# Good output lost during a defect-density ramp

## Model and conventions

A graphics processor of area $A$ = 600 mm² is started at a constant rate while the defect density falls as

$$D(t)=D_f+(D_0-D_f)\,e^{-t/\tau},\qquad D_0>D_f\ge 0,\quad t\ge 0 .$$

The page uses these premises:

- $D(t)$ is the density of killer defects on wafers started at time $t$. The whole die area is sensitive to them.
- Yield follows the Poisson law $Y(t)=e^{-A D(t)}$, with final value $Y_f=e^{-A D_f}$.
- Every started wafer is finished, and each carries the same number of gross dies.

The yield deficit is measured against the final yield:

$$\Lambda=\int_0^\infty \left[Y_f-Y(t)\right]dt .$$

$\Lambda$ is a time. Multiplied by wafer starts per day and gross dies per wafer, it gives the number of good dies lost.

The model ramp has these assumed parameters: $D_0$ = 0.5 cm⁻², $D_f$ = 0.1 cm⁻², $\tau$ = 120 days, 100 wafer starts per day and 90 gross dies per wafer. All results in days or dies below belong to this model. The dimensionless size of the ramp is

$$x=A(D_0-D_f),$$

which here equals 2.40. The final yield is 54.9 %.

## Wrong attempt

**This derivation is wrong. Its answer must not be used.**

**Line 1.** Factor out the final yield:

$$Y_f-Y(t)=Y_f\left[1-\exp\left(-x\,e^{-t/\tau}\right)\right].$$

**Line 2.** Substitute $u=x\,e^{-t/\tau}$, so that $dt=-\tau\,du/u$. The limits $t=0$ and $t=\infty$ become $u=x$ and $u=0$:

$$\Lambda=\tau Y_f\int_0^x\frac{1-e^{-u}}{u}\,du .$$

**Line 3.** The integrand has an exponential over $u$, so the integral is the exponential integral

$$E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$

**Line 4.** Hence

$$\Lambda_{\text{wrong}}=\tau Y_f\,E_1(x).$$

For the graphics processor this gives 1.87 days, or 1.69 × 10⁴ good dies lost. **Both numbers are wrong.**

## The symptom

Three checks expose the answer without evaluating the correct integral.

**No ramp, no loss.** If $D_0\to D_f$, then $x\to 0$ and the yield is at its final value from the start, so $\Lambda$ must vanish. But for $0<x<1$

$$E_1(x)>\int_x^1\frac{e^{-u}}{u}\,du>e^{-1}\ln\frac1x ,$$

which grows without bound as $x\to0$. The wrong formula predicts an infinite loss where there is none.

**A worse start must cost more.** At fixed $D_f$, raising $D_0$ lowers $Y(t)$ at every finite time and so raises $\Lambda$. The wrong formula goes the other way, because

$$\frac{dE_1}{dx}=-\frac{e^{-x}}{x}<0 .$$

**The first stretch of the ramp already loses more.** For $0\le t\le\tau$ the factor $e^{-t/\tau}$ is at least $1/e$. The deficit is therefore at least $Y_f(1-e^{-x/e})$ throughout this interval, and

$$\Lambda>\tau Y_f\left(1-e^{-x/e}\right).$$

In the model this floor is 38.6 days. The wrong total of 1.87 days lies below it.

## The faulty line

Line 3 is the faulty line; lines 1 and 2 are correct. Line 3 replaces one function by another with a similar name:

| Function | Integrand | Interval | As $x\to0$ |
|---|---|---|---|
| $\mathrm{Ein}(x)$ | $(1-e^{-u})/u$ | $0$ to $x$ | tends to $0$ |
| $E_1(x)$ | $e^{-u}/u$ | $x$ to $\infty$ | diverges |

The 1 in the numerator makes the difference at the lower limit. As $u\to0$, $(1-e^{-u})/u$ tends to 1, whereas $e^{-u}/u$ grows like $1/u$.

## Mended derivation

Keep lines 1 and 2, and name the integral correctly:

$$\mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du .$$

The result is

$$\boxed{\Lambda=\tau\,Y_f\,\mathrm{Ein}\left(A(D_0-D_f)\right)}$$

It passes the checks. Since $0<1-e^{-u}<u$ for $u>0$, we have $0<\mathrm{Ein}(x)<x$, so the loss vanishes with $x$. Its derivative $(1-e^{-x})/x$ is positive, so a worse start costs more.

To evaluate $\mathrm{Ein}$ from $E_1$, split the integral at $u=1$:

$$\mathrm{Ein}(x)=\int_0^1\frac{1-e^{-u}}{u}\,du+\int_1^x\frac{du}{u}-\int_1^x\frac{e^{-u}}{u}\,du .$$

The second term is $\ln x$, and the third, with its sign, is $-E_1(1)+E_1(x)$. Euler's constant has the integral form

$$\gamma=\int_0^1\frac{1-e^{-u}}{u}\,du-E_1(1),$$

and therefore

$$\mathrm{Ein}(x)=\gamma+\ln x+E_1(x).$$

The slip thus drops the two terms $\gamma+\ln x$.

## Size of the error

For the 600 mm² processor on the model ramp:

| Quantity | Wrong, with $E_1$ | Correct, with $\mathrm{Ein}$ |
|---|---|---|
| Function value | 0.0284 | 1.48 |
| Deficit $\Lambda$ in days | 1.87 | 97.5 |
| Good dies lost | 1.69 × 10⁴ | 8.78 × 10⁵ |

The wrong answer is too low by 98.1 %. It leaves 8.61 × 10⁵ lost dies out of the plan. Put another way, the correct loss equals the good output of $\Lambda/Y_f=\tau\,\mathrm{Ein}(x)$ = 178 days at final yield.

The sign of the error depends on die area:

$$\Lambda_{\text{wrong}}-\Lambda=-\tau Y_f(\gamma+\ln x).$$

This vanishes at $x=e^{-\gamma}$, which on the same ramp means a die of 140 mm². For smaller dies the wrong formula overstates the loss, and for larger dies it understates it. A single numerical check at the crossing area would not reveal the slip; the limit $x\to0$ does.

For which die areas does the slip overstate the loss, and for which does it hide it? The plot shows both deficits against die area, with $D_0$ = 0.5 cm⁻², $D_f$ = 0.1 cm⁻² and $\tau$ = 120 days held fixed. Left of the crossing at 140 mm² the wrong curve climbs steeply as the die shrinks while the correct one falls towards zero; right of it the wrong curve sinks towards zero and misses most of the loss for large dies.

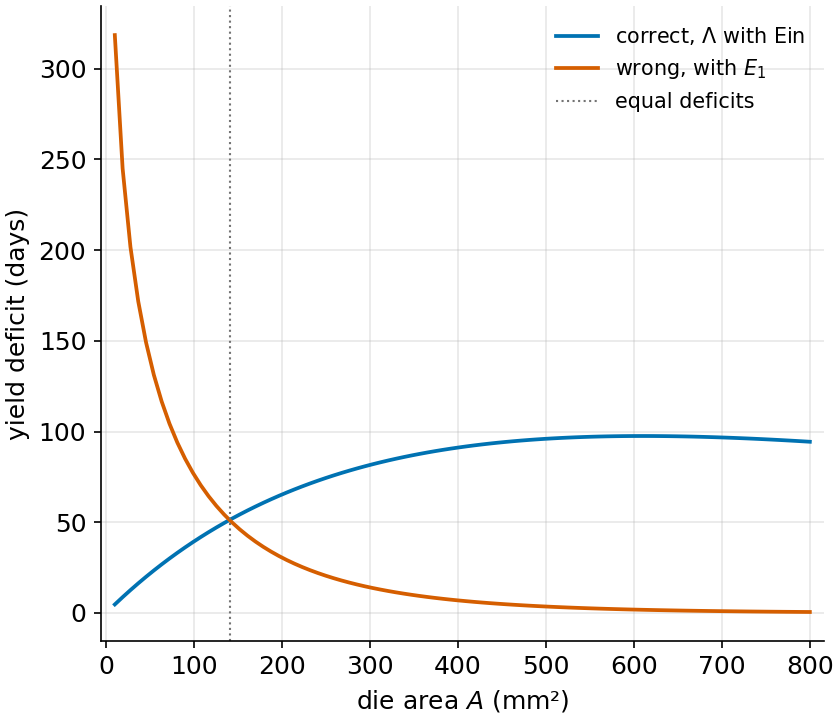

## Loss up to a given date

For a plan that ends at time $T$, the substitution in line 2 has the lower limit $x\,e^{-T/\tau}$ instead of zero. The deficit accumulated by then is

$$\Lambda(T)=\tau Y_f\left[\mathrm{Ein}(x)-\mathrm{Ein}\left(x\,e^{-T/\tau}\right)\right].$$

With $T$ = 360 days this is 89.9 days, or 92.2 % of the total. The rest belongs to wafers started after $T$.